\section*{Segregation coefficient and diffusivity from a well-mixed polysilicon source}

\subsection*{Model and profile}

A boron-doped polysilicon film of thickness $h$ lies on silicon that initially holds no boron. The coordinate $y\ge 0$ points from the interface into the silicon, which is taken as semi-infinite. Concentrations count boron atoms per volume. The premises are:
\begin{itemize}
\item the film concentration $c_p(t)$ is uniform, with $c_p(0)=C_0$;
\item $c_p=m\,c_s$ at the interface for $t>0$, where $c_s(t)=c(0,t)$ and $m$ is constant;
\item the diffusivity $D$ in silicon is constant;
\item no boron leaves through the outer film surface, and none is stored at the interface.
\end{itemize}
With $L=mh$, the silicon then receives
\begin{equation}
c(y,t)=\frac{C_0}{m}\exp\!\left(\frac{y}{L}+\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{y}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{L}\right).
\label{profile}
\end{equation}

\subsection*{Inversion}

Let $Q$ be the boron dose per area in the silicon after time $t$. If $C_0$, $h$ and $t$ are known, the pair $(Q,c_s)$ with $0<Q<hC_0$ and $c_s>0$ determines $m$ and $D$ uniquely:
\begin{equation}
f=1-\frac{Q}{hC_0},\qquad m=\frac{C_0f}{c_s},\qquad e^{w^2}\operatorname{erfc}(w)=f,\qquad D=\frac{(wmh)^2}{t}.
\label{inverse}
\end{equation}
Here $f$ is the fraction of boron left in the film, and $w=\sqrt{Dt}/L$.

Write $q=\delta Q/Q$ and $\sigma=\delta c_s/c_s$ for the relative reading errors. With $C_0$, $h$ and $t$ free of error, to first order
\begin{equation}
\frac{\delta m}{m}=-rq-\sigma,\qquad \frac{\delta D}{D}=Kq-2\sigma,
\label{errors}
\end{equation}
\begin{equation}
r=\frac{1-f}{f},\qquad b=\frac{1-f}{2/\sqrt{\pi}-2wf},\qquad K=2\left(\frac{b}{w}-r\right).
\label{coefficients}
\end{equation}
For independent errors with relative standard uncertainties $u_Q$ and $u_s$,
\begin{equation}
u_m^2=r^2u_Q^2+u_s^2,\qquad u_D^2=K^2u_Q^2+4u_s^2 .
\label{uncertainties}
\end{equation}

\subsection*{Readings and inferred parameters}

The following values are made for this exercise and rounded as data are. A 50 nm polysilicon contact with $C_0=$ 2 × 10¹⁹ cm$^{-3}$ is annealed isothermally for 1000 s. The readings have independent errors, and their stated uncertainties include rounding.

\begin{center}
\begin{tabular}{lll}
Reading & Value & Relative standard uncertainty\\
\hline
$Q$ & 3.91 × 10¹³ cm$^{-2}$ & 2\,\%\\
$c_s$ & 6.02 × 10¹⁸ cm$^{-3}$ & 3\,\%\\
$c$ at $y_1=$ 100 nm & 1.21 × 10¹⁸ cm$^{-3}$ & 5\,\%
\end{tabular}
\end{center}

The first two readings give $f=$ 0.609 and $w=$ 0.513. Hence
\begin{itemize}
\item $m=$ 2.02 $\pm$ 0.07;
\item $D=$ 2.70 $\pm$ 0.19 nm$^2$/s.
\end{itemize}
The error coefficients are $r=$ 0.642 and $K=$ 1.74. A dose read too high therefore lowers the inferred $m$ and raises the inferred $D$. The reading of $c_s$ contributes more to the uncertainty of $D$ than the reading of $Q$ does.

The third reading was not used in the inference and tests the model. Equation \eqref{profile} predicts 1.27 × 10¹⁸ cm$^{-3}$ at $y_1$, with a relative standard uncertainty of 6.1\,\% carried over from $Q$ and $c_s$. Prediction and reading differ by 4.9\,\% of the prediction. Their combined standard uncertainty is 7.9\,\%, so the difference lies within it.

The predicted profile is compared here with the two concentration readings, the curve being \eqref{profile} with the inferred $m$ and $D$ at $h=$ 50 nm, $C_0=$ 2 × 10¹⁹ cm$^{-3}$ and $t=$ 1000 s. It passes through the reading of $c_s$ by construction, since that reading entered the inference. The reading at $y_1$, which did not, falls close to the curve.

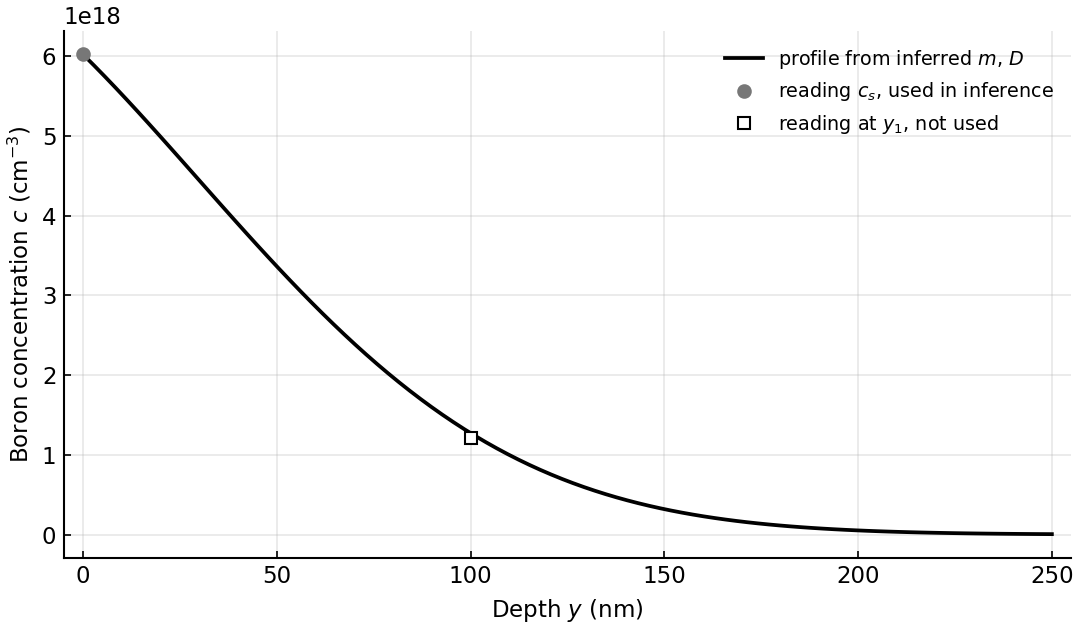

\subsection*{Proof of the profile}

Boron lost by the film enters the silicon, so $h\,dc_p/dt=D\,\partial_yc(0,t)$. Since $c_p=mc_s$, the problem is
\begin{equation}
\partial_tc=D\,\partial_y^2c,\qquad L\,\partial_tc(0,t)=D\,\partial_yc(0,t),
\label{problem}
\end{equation}
with $c\to0$ for $y>0$ and $c_s\to C_0/m$ as $t\to0$.

Let $z$ be the argument of $\operatorname{erfc}$ in \eqref{profile}. Completing the square gives $y/L+Dt/L^2-z^2=-y^2/(4Dt)$. With
\begin{equation}
g=\frac{C_0}{m}\frac{e^{-y^2/(4Dt)}}{\sqrt{\pi Dt}},
\end{equation}
differentiation of \eqref{profile} yields
\begin{equation}
\partial_yc=\frac{c}{L}-g,\qquad
\partial_y^2c=\frac{c}{L^2}-g\left(\frac1L-\frac{y}{2Dt}\right),\qquad
\partial_tc=D\,\partial_y^2c .
\end{equation}
At $y=0$ these give $\partial_tc=D(c/L^2-g/L)=(D/L)\,\partial_yc$, which is the interface condition. As $t\to0$, $z\to\infty$ for $y>0$ and $z\to0$ for $y=0$, so the initial values also hold.

For uniqueness, let $v$ be the difference of two solutions that decay as $y\to\infty$ fast enough for integration by parts. Let
\begin{equation}
E(t)=\frac L2v(0,t)^2+\frac12\int_0^\infty v^2\,dy
\end{equation}
be continuous with $E(0)=0$. From \eqref{problem}, the boundary terms cancel and $dE/dt=-D\int_0^\infty(\partial_yv)^2dy\le0$. Since $E\ge0$, it follows that $v=0$.

\subsection*{Proof of the inversion}

Conservation of boron gives $Q=h(C_0-mc_s)$, hence $mc_s/C_0=f$ and the formula for $m$. Setting $y=0$ in \eqref{profile} gives $f=\Phi(w)$ with $\Phi(w)=e^{w^2}\operatorname{erfc}(w)$. Shifting the integration variable in $\operatorname{erfc}$ by $w$ gives
\begin{equation}
\Phi(w)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-x^2-2wx}\,dx .
\end{equation}
This falls strictly from 1 at $w=0$ to 0 as $w\to\infty$. Each $f$ between 0 and 1 therefore has one root $w$, and $D$ follows from $\sqrt{Dt}=wmh$.

\subsection*{Proof of the error formulas}

The definition of $f$ gives $\delta f=-(1-f)q$. Then $\delta m/m=\delta f/f-\sigma=-rq-\sigma$. Also $\Phi'(w)=2wf-2/\sqrt\pi$, so $\delta w=\delta f/\Phi'(w)=bq$. Finally $\delta D/D=2(\delta w/w+\delta m/m)$, which gives \eqref{errors}. The variances of these linear forms are \eqref{uncertainties}.

For the predicted concentration put $\eta=y_1/L$ and
\begin{equation}
P=e^{\eta+w^2}\operatorname{erfc}\!\left(\frac{\eta}{2w}+w\right),\qquad G=e^{-\eta^2/(4w^2)},
\end{equation}
so that $c(y_1,t)=C_0P/m$. The derivatives are
\begin{equation}
P_\eta=P-\frac{G}{w\sqrt\pi},\qquad
P_w=2wP-\frac{2}{\sqrt\pi}\left(1-\frac{\eta}{2w^2}\right)G .
\end{equation}
Because $\delta\eta=-\eta\,\delta m/m$, with $A=1+\eta P_\eta/P$,
\begin{equation}
\frac{\delta c}{c}=-A\frac{\delta m}{m}+\frac{P_w}{P}\,\delta w
=\left(rA+\frac{bP_w}{P}\right)q+A\sigma .
\end{equation}
The coefficients of $q$ and $\sigma$ are 2.29 and −1.35. Weighting them with $u_Q$ and $u_s$ and adding in quadrature gives the uncertainty of the prediction. This form accounts for the reading errors that $m$ and $D$ share. The error of the third reading is independent of both, so its variance is added to obtain the combined uncertainty.